# Spinning and pulling a film off a wafer

**Lecturer:** A liquid film of uniform thickness $h(t)$ lies on a horizontal wafer turning at angular velocity $\omega$ (in radians per second). We work in the rotating frame, with $r$ measured from the axis and $z$ upward from the wafer. The surface feels a shear stress $\tau = s\,r$, counted positive when it pulls the liquid outward. Today's goal is the time the film takes to thin from $h_0$ to $h$.

**Student:** Which premises am I accepting?

**Lecturer:** These:

- The liquid is Newtonian, with constant density $\rho$ and viscosity $\mu$, and does not slip on the wafer.
- The flow is axisymmetric and the film is thin compared with the wafer radius. Liquid inertia and the Coriolis force are dropped, so viscous friction balances the centrifugal force at each instant.
- The film stays continuous, nothing evaporates, and liquid reaching the rim leaves freely.
- The coefficient $s$ is constant in time, and $\tau$ is the whole shear stress on the surface.

## Problem 1: the flow inside the film

*Find the radial velocity $u(r,z)$ and the outward volume flux $q(r)$ per unit length of circumference.*

### Solution

**Student:** Before you write a force balance: surface tension varies along the surface. Where is the capillary pressure?

**Lecturer:** Capillary pressure is surface tension times curvature. A uniform film on a flat wafer has a flat surface, so the curvature is zero and the product vanishes whatever the surface tension does. The pressure is then the gas pressure plus $\rho g(h-z)$, where $g$ is the gravitational acceleration. It has no radial gradient. What remains is

$$\mu\,\frac{\partial^2 u}{\partial z^2} = -\rho\omega^2 r,\qquad u(0)=0,\qquad \mu\,\frac{\partial u}{\partial z}\Big|_{z=h} = s\,r .$$

**Student:** Integrating once and using the surface condition gives $\mu\,\partial u/\partial z = \rho\omega^2 r\,(h-z) + s r$. Integrating again from the wafer gives

$$u = \frac{\rho\omega^2 r}{\mu}\left(hz-\frac{z^2}{2}\right)+\frac{s r}{\mu}\,z .$$

May I really just add a parabola and a straight line?

**Lecturer:** Yes. The equation and both boundary conditions are linear in $u$, so the two drives superpose. Now integrate over the thickness. The parabola gives $h^3/2-h^3/6=h^3/3$ and the line gives $h^2/2$:

$$q = \frac{\rho\omega^2 r\,h^3}{3\mu}+\frac{s r\,h^2}{2\mu}.$$

## Problem 2: the thinning law

*Use conservation of volume to find $dh/dt$, and show that a uniform film stays uniform.*

### Solution

**Lecturer:** The volume in a ring between $r$ and $r+dr$ changes by the difference of the flows through its two circles. Dividing by the ring's area gives

$$\frac{\partial h}{\partial t} = -\frac{1}{r}\frac{\partial (r q)}{\partial r}.$$

**Student:** The flux has $s/(2\mu)$ in front of $h^2$. Shouldn't the thinning law carry that same half?

**Lecturer:** Do the derivative. Both parts of $q$ are proportional to $r$, so $rq$ is proportional to $r^2$, and

$$\frac{1}{r}\frac{d(r^2)}{dr}=2 .$$

The ring loses liquid for two reasons: the flux per unit length grows outward, and so does the circumference. Each contributes one unit to that 2. The half cancels, and the third becomes two thirds:

$$\frac{dh}{dt} = -a h^3 - b h^2,\qquad a=\frac{2\rho\omega^2}{3\mu},\qquad b=\frac{s}{\mu}.$$

**Student:** And uniformity?

**Lecturer:** The right-hand side contains no $r$. Each radius therefore thins at the same rate, and a film that starts uniform remains so. This step used $\tau\propto r$.

## Problem 3: which drive is stronger?

*Find the thickness at which the two contributions to the thinning rate are equal. Which one leads above it, and which below? Take $s>0$.*

### Solution

**Student:** I would guess that a surface force matters most when the film is thick, since the surface is then far from the sticky wafer.

**Lecturer:** Distance from the wafer helps both drives, so take their ratio:

$$\frac{b h^2}{a h^3}=\frac{h_*}{h},\qquad h_*=\frac{b}{a}=\frac{3s}{2\rho\omega^2}.$$

Above $h_*$ the centrifugal term leads; below it the Marangoni term leads.

**Student:** Then my guess was backwards. Why?

**Lecturer:** The centrifugal force acts on the volume, so its total per unit wafer area, $\rho\omega^2 r h$, shrinks with the film. The surface stress $s r$ keeps its value as the film thins.

**Student:** The viscosity has dropped out of $h_*$. So cold, viscous liquid doesn't care?

**Lecturer:** The crossover doesn't, at fixed $\rho$, $s$ and $\omega$. The clock does: $a$ and $b$ are both proportional to $1/\mu$, so doubling $\mu$ halves $dh/dt$ at every thickness and doubles every thinning time.

## Problem 4: the thinning time

*Integrate the thinning law from $h_0$ down to $h$ for $s>0$.*

### Solution

**Lecturer:** Separate the variables, with $\eta$ as the running thickness:

$$t=\int_h^{h_0}\frac{d\eta}{\eta^2(a\eta+b)} .$$

**Student:** Partial fractions, then:

$$\frac{1}{\eta^2(a\eta+b)}=\frac{1}{b\eta^2}-\frac{a}{b^2\eta}+\frac{a^2}{b^2(a\eta+b)} .$$

**Lecturer:** Integrate term by term:

$$t=\frac1b\left(\frac1h-\frac1{h_0}\right)-\frac{a}{b^2}\ln\frac{h_0}{h}+\frac{a}{b^2}\ln\frac{a h_0+b}{a h+b}.$$

Dividing $ah_0+b$ by $h_0$ and $ah+b$ by $h$ absorbs the middle logarithm:

$$\boxed{\,t=\frac1b\left(\frac1h-\frac1{h_0}\right)-\frac{a}{b^2}\ln\frac{a+b/h}{a+b/h_0}\,}$$

**Student:** The second term is negative. Are you telling me that spinning subtracts time?

**Lecturer:** It does. The first term is the time the surface stress would need alone. For $h<h_0$ the logarithm is positive, and it removes the time that rotation saves.

**Student:** But with $s\to0$ the first term blows up, and pure spinning surely takes a finite time.

**Lecturer:** Both terms blow up, and their difference stays finite. Put $x=h_*/h$ and $x_0=h_*/h_0$. The result becomes

$$t=\frac{a}{b^2}\,\bigl[G(x)-G(x_0)\bigr],\qquad G(x)=x-\ln(1+x).$$

For small $x$, $G(x)=x^2/2-x^3/3+\dots$ The leading term, with $x=b/(ah)$, gives the time for rotation alone:

$$t_a=\frac{1}{2a}\left(\frac1{h^2}-\frac1{h_0^2}\right).$$

With $a\to0$ at fixed $b$, the logarithmic term vanishes and the time for stress alone remains:

$$t_b=\frac1b\left(\frac1h-\frac1{h_0}\right).$$

## Problem 5: two tempting shortcuts

*(a) Does $1/t=1/t_a+1/t_b$ hold? (b) What happens when the surface stress points inward?*

### Solution

**Student:** For (a), the two thinning rates add at every instant. Why wouldn't the reciprocal times add?

**Lecturer:** Because the shares of the two drives change as the film thins. Let $X=1/(a\eta^3)$ and $Y=1/(b\eta^2)$. The integrand for $t$ is $XY/(X+Y)$, while $X$ and $Y$ integrate to $t_a$ and $t_b$. For any constant $\lambda$,

$$\lambda^2X+(1-\lambda)^2Y-\frac{XY}{X+Y}=(X+Y)\left(\lambda-\frac{Y}{X+Y}\right)^2\ge0 .$$

Integrating from $h$ to $h_0$ gives $t\le\lambda^2t_a+(1-\lambda)^2t_b$. The choice $\lambda=t_b/(t_a+t_b)$ turns this into

$$t<\frac{t_a t_b}{t_a+t_b}.$$

**Student:** You slipped from "at most" to "less than".

**Lecturer:** The square vanishes where $\lambda=Y/(X+Y)=\eta/(\eta+h_*)$. That fraction changes with $\eta$, so it equals a constant $\lambda$ at one thickness at most, and the integral of the square is positive. The shortcut therefore overestimates the time.

**Student:** For (b), I would just change the sign of $b$.

**Lecturer:** Do that in the thinning law first. With $b=-|b|$,

$$\frac{dh}{dt}=-a h^2\left(h-\frac{|b|}{a}\right).$$

A film that starts thicker than $|b|/a$ thins towards that value. The boxed formula still holds while $h$ stays above it, since both $a+b/h$ and $a+b/h_0$ are then positive. As $h\to|b|/a$, the numerator in the logarithm goes to zero and $t\to+\infty$. The film never gets through that thickness.

## Problem 6: cold rinse water on a nitride-coated wafer

*A wafer with a flat silicon nitride surface carries rinse water at 10 °C and turns at 200 revolutions per minute. Its radius is $R=$ 15 cm. How long does the film take to thin from 50 µm to 1 µm when an outward Marangoni stress helps?*

### Solution

**Student:** Where do the nitride and the temperature enter?

**Lecturer:** The nitride enters as the flat, no-slip floor of Problem 1. The temperature enters through the liquid's properties. We use a model liquid for the cold water, with assumed density $\rho=$ 1000 kg/m³ and assumed viscosity $\mu=$ 0.0013 Pa s. The times below belong to this model.

**Student:** And $s$? Nobody hands me a stress per radius.

**Lecturer:** Get it from the surface tension $\sigma$. A Marangoni stress is the surface-tension gradient, $\tau=d\sigma/dr=s r$. Integrating from centre to rim gives

$$\sigma(R)-\sigma(0)=\frac{sR^2}{2},\qquad s=\frac{2\,\Delta\sigma}{R^2},\qquad \Delta\sigma=\sigma(R)-\sigma(0).$$

We assume that a vapour supplied over the wafer keeps the surface tension at the centre lower than at the rim by $\Delta\sigma=$ 0.01 N/m, with this quadratic profile.

**Student:** Lower at the centre, yet the liquid is pulled outward?

**Lecturer:** The surface pulls towards higher surface tension, which here is at the rim. So $s>0$. With $n$ revolutions per minute, $\omega=2\pi n/(1\ \text{min})$. The inputs become:

| Quantity | Value |
|---|---|
| $\omega$ | 20.9 rad/s |
| $s$ | 0.889 Pa/m |
| $a$ | 2.25 × 10⁸ m⁻² s⁻¹ |
| $b$ | 684 m⁻¹ s⁻¹ |
| $h_*=b/a$ | 3.04 µm |

**Student:** The crossover lies between the starting and final thickness. So neither limiting formula covers the whole run?

**Lecturer:** Right, the lead changes hands on the way. At the final thickness the Marangoni term is 3.04 times the centrifugal one. Use the compact form, with $x=$ 3.04, $x_0=$ 0.0608 and $a/b^2=$ 481 s:

$$t=\frac{a}{b^2}\left[x-x_0-\ln\frac{1+x}{1+x_0}\right].$$

This gives **$t=$ 790 s**.

**Student:** Show me what each drive would do alone, or I won't believe the combination.

**Lecturer:** Here are the times for the same two thicknesses:

| Calculation | Time |
|---|---|
| Rotation alone, $t_a$ | 2220 s |
| Surface stress alone, $t_b$ | 1430 s |
| Adding reciprocal times | 871 s |
| Both drives, thinning law integrated | 790 s |

The combined time is below both single-drive times, and below the reciprocal estimate, as Problem 5 requires.

The curve for both drives stays close to the one for rotation alone at large final thickness and approaches the one for surface stress alone at small final thickness. Plotted are the times $t$, $t_a$ and $t_b$ against the final thickness $h$, for the same model liquid with $h_0=$ 50 µm, 200 revolutions per minute and $s=$ 0.889 Pa/m held fixed.

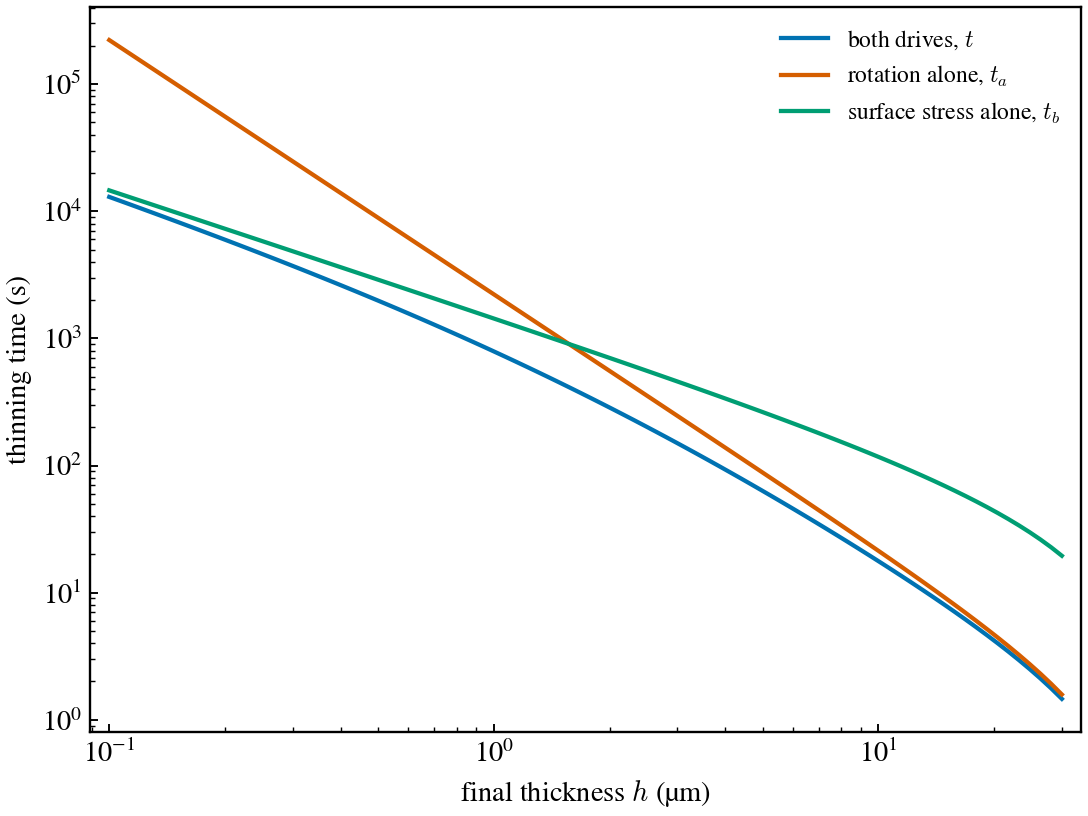

**Student:** Where does the time go?

**Lecturer:** Split the run at $h_*$, where $x=1$. Thinning from $h_0$ to $h_*$ takes 147 s, and thinning from $h_*$ to the final thickness takes 643 s. The longer part is the one in which the surface stress leads.

**Student:** And if someone supplies the vapour at the rim instead, so that the gradient reverses with the same magnitude?

**Lecturer:** Then $b$ changes sign and the film approaches 3.04 µm from above. That is thicker than the target of 1 µm, so in this model the target is never reached. The sign of $s$ decides whether the run finishes.